\section*{Local sensitivity of thermal resistance to conductivity}

\textbf{Conventions.} A solid fills a volume $\Omega$. Heat flow is steady, without internal sources, with flux $\mathbf q=-k\nabla T$ and $\nabla\cdot\mathbf q=0$. The conductivity $k(\mathbf x)$ is isotropic, bounded, bounded below by a positive number, and independent of temperature. Where $k$ jumps, $T$ and the normal flux are continuous. Surface $S_h$ is held at $T_h$, surface $S_c$ at $T_c<T_h$, and all other boundaries are insulated. Power $P>0$ enters through $S_h$ and leaves through $S_c$. With $\Delta T=T_h-T_c$, the resistance is $R=\Delta T/P$. The outward normal is $\mathbf n$. A prime marks quantities after a change of conductivity, and $\delta k=k'-k$.

\subsection*{Problem 1. Power as a volume integral}
Let $v$ be a continuous, piecewise smooth function with constant values $v_h$ on $S_h$ and $v_c$ on $S_c$. Show that
\begin{equation}
\int_\Omega k\,\nabla T\cdot\nabla v\,dV=P\,(v_h-v_c),
\label{weak}
\end{equation}
and express $R$ through the temperature gradient.

\textbf{Solution.} Since $\nabla\cdot(k\nabla T)=0$,
\begin{equation}
\nabla\cdot(v\,k\nabla T)=k\,\nabla T\cdot\nabla v .
\end{equation}
The divergence theorem turns the volume integral into $\oint v\,k\,\partial_nT\,dS$. Contributions from the two sides of an internal interface cancel, because $v$ and the normal flux are continuous there. The insulated boundary gives zero. Heat enters through $S_h$, so $\int_{S_h}k\,\partial_nT\,dS=P$; it leaves through $S_c$, so the integral there is $-P$. This gives \eqref{weak}.

The choice $v=T$ yields
\begin{equation}
\int_\Omega k|\nabla T|^2dV=P\,\Delta T,
\qquad
R=\frac{1}{P^2}\int_\Omega k|\nabla T|^2dV .
\label{diss}
\end{equation}

\subsection*{Problem 2. Two conductivities, one identity}
The conductivity changes from $k$ to $k'$ by any finite amount, while $T_h$ and $T_c$ stay fixed. Find $R'-R$ in terms of the two temperature fields.

\textbf{Solution.} Both fields take the same constant values on $S_h$ and $S_c$, so each may serve as $v$ in the other's equation \eqref{weak}:
\begin{equation}
\int_\Omega k\,\nabla T\cdot\nabla T'\,dV=P\,\Delta T,
\qquad
\int_\Omega k'\,\nabla T'\cdot\nabla T\,dV=P'\Delta T .
\end{equation}
Subtract the first from the second:
\begin{equation}
(P'-P)\,\Delta T=\int_\Omega\delta k\,\nabla T\cdot\nabla T'\,dV .
\label{dP}
\end{equation}
With $R'-R=\Delta T/P'-\Delta T/P=-\Delta T\,(P'-P)/(PP')$,
\begin{equation}
R'-R=-\frac{1}{PP'}\int_\Omega\delta k\,\nabla T\cdot\nabla T'\,dV .
\label{exact}
\end{equation}
No smallness of $\delta k$ has been used. The ratios $\nabla T/P$ and $\nabla T'/P'$ do not depend on the drive, so \eqref{exact} also holds when the power, instead of the temperature difference, is kept fixed.

\subsection*{Problem 3. The small change}
Set $\delta k=\varepsilon\kappa(\mathbf x)$ with $|\kappa|\le M$. Show that the disturbed field drops out of $R'-R$ to first order in $\varepsilon$.

\textbf{Solution.} Let $u=T'-T$. It vanishes on $S_h$ and $S_c$, so \eqref{weak} with $v=u$ gives
\begin{equation}
\int_\Omega k\,\nabla T\cdot\nabla u\,dV=0,
\qquad
\int_\Omega k'\,\nabla T'\cdot\nabla u\,dV=0 .
\end{equation}
Insert $\nabla T'=\nabla T+\nabla u$ into the second and use the first:
\begin{equation}
\int_\Omega k'|\nabla u|^2dV=-\int_\Omega\delta k\,\nabla T\cdot\nabla u\,dV .
\label{uu}
\end{equation}
For small enough $|\varepsilon|$ there is a constant $m>0$ with $k'\ge m$. With $\|\mathbf a\|^2=\int_\Omega|\mathbf a|^2dV$, the Cauchy--Schwarz inequality gives
\begin{equation}
\|\nabla u\|\le\frac{|\varepsilon|M}{m}\,\|\nabla T\| .
\end{equation}
The field change is thus of order $\varepsilon$. In \eqref{exact} it is multiplied by $\delta k$, which is itself of order $\varepsilon$. By \eqref{dP}, $P'=P+O(\varepsilon)$. Hence
\begin{equation}
\boxed{\;dR=-\frac{1}{P^2}\int_\Omega dk\,|\nabla T|^2\,dV\;}
\label{main}
\end{equation}
with the unperturbed field alone on the right.

For later use, \eqref{dP} and \eqref{uu} combine to an identity for finite changes:
\begin{equation}
(P'-P)\,\Delta T=\int_\Omega\delta k\,|\nabla T|^2dV-\int_\Omega k'|\nabla u|^2dV .
\label{second}
\end{equation}

\subsection*{Problem 4. The sign for finite changes}
Let $k'\ge k$ everywhere, by any finite amount. Show that $R'\le R$.

\textbf{Solution.} Join the two conductivities by $k_s=k+s\,(k'-k)$ with $0\le s\le1$. Each $k_s$ is bounded below by the same positive number as $k$, so \eqref{main} applies at each $s$:
\begin{equation}
\frac{dR_s}{ds}=-\frac{1}{P_s^2}\int_\Omega(k'-k)\,|\nabla T_s|^2dV\le0 .
\end{equation}
So $R_s$ does not rise from $s=0$ to $s=1$. With the roles exchanged, a loss of conductivity anywhere never lowers $R$.

\subsection*{Problem 5. Sensitivity as a weight}
(a) Write \eqref{main} for relative changes. (b) Find the weights of the layers in a stack of area $A$, with thicknesses $t_i$ and conductivities $k_i$, crossed by uniform flow normal to the layers.

\textbf{Solution.} (a) Define
\begin{equation}
\omega(\mathbf x)=\frac{k|\nabla T|^2}{P^2R},
\qquad
\frac{dR}{R}=-\int_\Omega\omega\,\frac{dk}{k}\,dV .
\label{weight}
\end{equation}
By \eqref{diss}, $\int_\Omega\omega\,dV=1$. The weight is the share of $\int k|\nabla T|^2dV$ that falls on each volume element.

(b) In layer $i$, $|\nabla T|=P/(k_iA)$. Its total weight is
\begin{equation}
\frac{k_i}{R}\,\frac{1}{(k_iA)^2}\,A\,t_i=\frac{R_i}{R},
\qquad R_i=\frac{t_i}{k_iA} .
\end{equation}
A layer counts by its share of the series resistance. If a solder layer carries the share $R_i/R$ of a stack, a small relative rise of the solder's own resistance enters the total multiplied by that share.

\subsection*{Problem 6. A tilted bond line}
A die sits slightly tilted, so that its solder layer is a wedge. In cylindrical coordinates the solder fills $a<r<b$, $0<\varphi<\alpha$, $0<z<w$. The die face $\varphi=0$ is at $T_h$, the base face $\varphi=\alpha$ at $T_c$, and the other faces are insulated. The conductivity $k$ is uniform. Find $R$ and the sensitivity at each point.

\textbf{Solution.} $T=T_h-\Delta T\,\varphi/\alpha$ satisfies Laplace's equation and all boundary conditions. The gradient has magnitude $\Delta T/(\alpha r)$. Integrating the flux over the die face gives
\begin{equation}
P=\frac{k\,w\,\Lambda}{\alpha}\,\Delta T,
\qquad
R=\frac{\alpha}{k\,w\,\Lambda},
\qquad
\Lambda=\ln\frac ba .
\label{wedge}
\end{equation}
Therefore
\begin{equation}
\frac{|\nabla T|}{P}=\frac{1}{k\,w\,\Lambda\,r},
\qquad
dR=-\int_\Omega\frac{dk}{(k\,w\,\Lambda\,r)^2}\,dV .
\label{wsens}
\end{equation}
The local thickness, measured along the arc, is $h=\alpha r$. The sensitivity per unit volume goes as $1/h^2$: the thin edge is the sensitive one. A strip $r_1<r<r_2$ over the full thickness has the weight
\begin{equation}
\chi=\int_{\rm strip}\omega\,dV=\frac{\ln(r_2/r_1)}{\Lambda} .
\label{chi}
\end{equation}

\subsection*{Problem 7. A check against a solved case}
In the wedge, replace $k$ by $k'=k\,(1+\varepsilon\varphi/\alpha)(1+\varepsilon r/a)$, with $\varepsilon>0$. Solve for $R'$ and compare its first order with \eqref{wsens}.

\textbf{Solution.} A field $T'(\varphi)$ suffices, since the factor in $r$ passes through the $\varphi$ derivative. Conservation requires $-(1+\varepsilon\varphi/\alpha)\,dT'/d\varphi=C$, so
\begin{equation}
\Delta T=C\alpha\,\frac{\ln(1+\varepsilon)}{\varepsilon},
\qquad
P'=k\,w\,C\left[\Lambda+\varepsilon\,\frac{b-a}{a}\right].
\end{equation}
The quotient is
\begin{equation}
R'=\frac{\alpha}{k\,w}\,\frac{\ln(1+\varepsilon)}{\varepsilon\,[\Lambda+\varepsilon(b-a)/a]}
=R\left[1-\varepsilon\left(\frac12+\frac{b-a}{a\Lambda}\right)+O(\varepsilon^2)\right].
\label{check}
\end{equation}
On the other side, $dk=\varepsilon k\,(\varphi/\alpha+r/a)$ to first order, and \eqref{wsens} gives
\begin{equation}
dR=-\frac{\varepsilon}{k\,w\,\Lambda^2}\int_a^b\!\!\int_0^\alpha\left(\frac{\varphi}{\alpha}+\frac ra\right)\frac{d\varphi\,dr}{r}
=-\varepsilon R\left(\frac12+\frac{b-a}{a\Lambda}\right).
\end{equation}
The two agree.

\subsection*{Problem 8. One void, from first loss to empty sphere}
Inside a sphere of radius $s$ and volume $V=4\pi s^3/3$ the solder conductivity falls from $k$ to $k_i=(1-\eta)k$. The stage $\eta$ runs from 0 to 1; at $\eta=1$ the void is taken as insulating. The sphere is small compared with its distance from the boundaries and with the length over which $\nabla T$ varies. Find the rise of $R$ to leading order in $V$.

\textbf{Solution.} At the end of the process $\delta k=-k$ is not small, so \eqref{main} does not suffice and the inner field is needed. Let the unperturbed gradient be $g$ along an axis, with $x$ the coordinate along that axis from the centre and $\rho$ the distance from the centre. Up to a common constant,
\begin{equation}
T'_{\rm in}=c\,g\,x,
\qquad
T'_{\rm out}=g\,x\left(1+\beta\,\frac{s^3}{\rho^3}\right).
\end{equation}
Both satisfy Laplace's equation. Continuity of temperature and of normal flux at $\rho=s$ requires
\begin{equation}
c=1+\beta,
\qquad
k_i\,c=k\,(1-2\beta),
\end{equation}
with the solution
\begin{equation}
c=\frac{3k}{2k+k_i}=\frac{3}{3-\eta},
\qquad
\beta=\frac{k-k_i}{2k+k_i}=\frac{\eta}{3-\eta} .
\end{equation}
In \eqref{exact} the integrand is $-\eta k\,c\,g^2$ inside the sphere and zero outside, and $P'=P$ to leading order. Hence
\begin{equation}
\delta R=\frac{3\eta}{3-\eta}\;\frac{k\,g^2\,V}{P^2} .
\label{void}
\end{equation}
For $\eta\to0$ the prefactor tends to $\eta$, as \eqref{main} demands. The empty void, reached as the limit $k_i\to0$, has the prefactor $3/2$.

The full rise of $R$ leaves the small-change line with the same initial slope, bends upward as the void empties, and ends half as high again at $\eta=1$. The curves show $\delta R$ in units of $kg^2V/P^2$ against the stage $\eta$, from \eqref{void} and from \eqref{main}, with $k$, $g$, $V$ and $P$ held fixed.

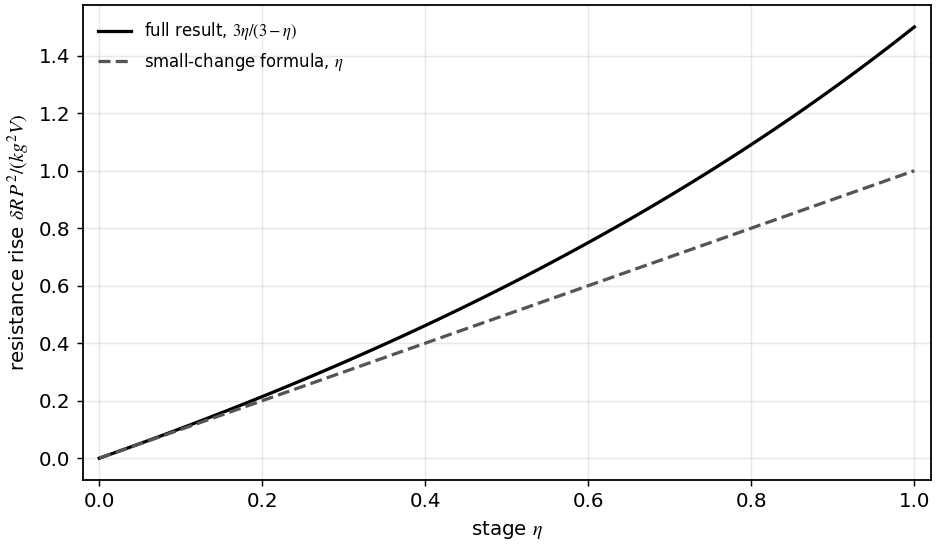

Identity \eqref{second} shows where the extra half comes from. At $\eta=1$ the first integral is $-kg^2V$. In the second, the inside contributes nothing because $k'\to0$ there, and the outside field $u=g\,x\,s^3/(2\rho^3)$ contributes
\begin{equation}
k\int_{\rho>s}|\nabla u|^2dV=\tfrac12\,k\,g^2\,V .
\end{equation}
One part of the rise is the lost conductivity, and half a part is the detour of the heat around the void.

\subsection*{Problem 9. Voids forming in a solder die attach}
A model solder layer has the wedge shape of Problem 6. Its thickness grows from 0.05 mm to 0.10 mm over a length $b-a$ of 10 mm, and its width is 10 mm. The solder conductivity is assumed to be 50 W/(m\,K), and the power is 100 W. Spherical voids form in a strip of length 2 mm that spans the full thickness and width. They occupy a volume fraction $f=$ 0.02 of the strip, evenly spread and all at the same stage $\eta$. Each void meets the premises of Problem 8 and sees the gradient undisturbed by the others. The voids are numerous enough for their sum to be replaced by an integral.

(a) Find $R$ and $\Delta T$ before voiding. (b) Find $\delta R/R$ for a strip at the thin edge and for one at the thick edge. (c) Bound the rise for voids of any shape, size and number inside the thin-edge strip.

\textbf{Solution.} (a) The wedge angle is the thickness difference divided by the length, $\alpha=$ 0.00500 rad. From $h=\alpha r$, $a=$ 10 mm and $b=$ 20 mm. Equation \eqref{wedge} gives $R=$ 0.0144 K/W and $\Delta T=$ 1.44 K.

(b) Sum \eqref{void} over the voids. The sum of $V|\nabla T|^2$ becomes $f\int_{\rm strip}|\nabla T|^2dV$, and with \eqref{weight} and \eqref{chi}
\begin{equation}
\frac{\delta R}{R}=\frac{3\eta}{3-\eta}\,f\,\chi .
\label{final}
\end{equation}
The strip weights are $\chi=$ 0.263 at the thin edge and $\chi=$ 0.152 at the thick edge. The small-change formula \eqref{main} would give $\eta f\chi$ instead. The relative rises are:

\begin{center}
\begin{tabular}{lccc}
stage $\eta$ & thin edge, \eqref{final} & thin edge, \eqref{main} & thick edge, \eqref{final}\\
\hline
0.1 & 0.0544\,\% & 0.0526\,\% & 0.0314\,\%\\
0.5 & 0.316\,\% & 0.263\,\% & 0.182\,\%\\
1 & 0.789\,\% & 0.526\,\% & 0.456\,\%
\end{tabular}
\end{center}

The thin-edge strip gives the larger rise although it holds the smaller void volume. For a single void of fixed size and stage, \eqref{wsens} and \eqref{void} give $\delta R\propto1/r^2$. Between positions with the two end thicknesses, the $1/r^2$ factor differs by a ratio of 4.

At fixed power the fully formed voids at the thin edge raise $\Delta T$ by 11.4 mK.

(c) Let the strip be $a<r<r_2$. Give the voids the conductivity $\epsilon k$ with $0<\epsilon<1$. Lowering the whole strip to $\epsilon k$ can then, by Problem 4, only leave $R$ equal or raise it. With $k$ a function of $r$ alone, the field of Problem 6 still solves the wedge, so
\begin{equation}
R'\le\frac{\alpha}{k\,w\,[\ln(b/r_2)+\epsilon\ln(r_2/a)]} .
\end{equation}
In the limit $\epsilon\to0$ of insulating voids,
\begin{equation}
\frac{R'-R}{R}\le\frac{\ln(b/a)}{\ln(b/r_2)}-1=\frac{\chi}{1-\chi} .
\end{equation}
For the thin-edge strip the bound is 35.7\,\%. It needs neither small nor separate nor spherical voids: merged voids that bridge the bond line obey it too, as long as they stay inside the strip and the two faces stay isothermal.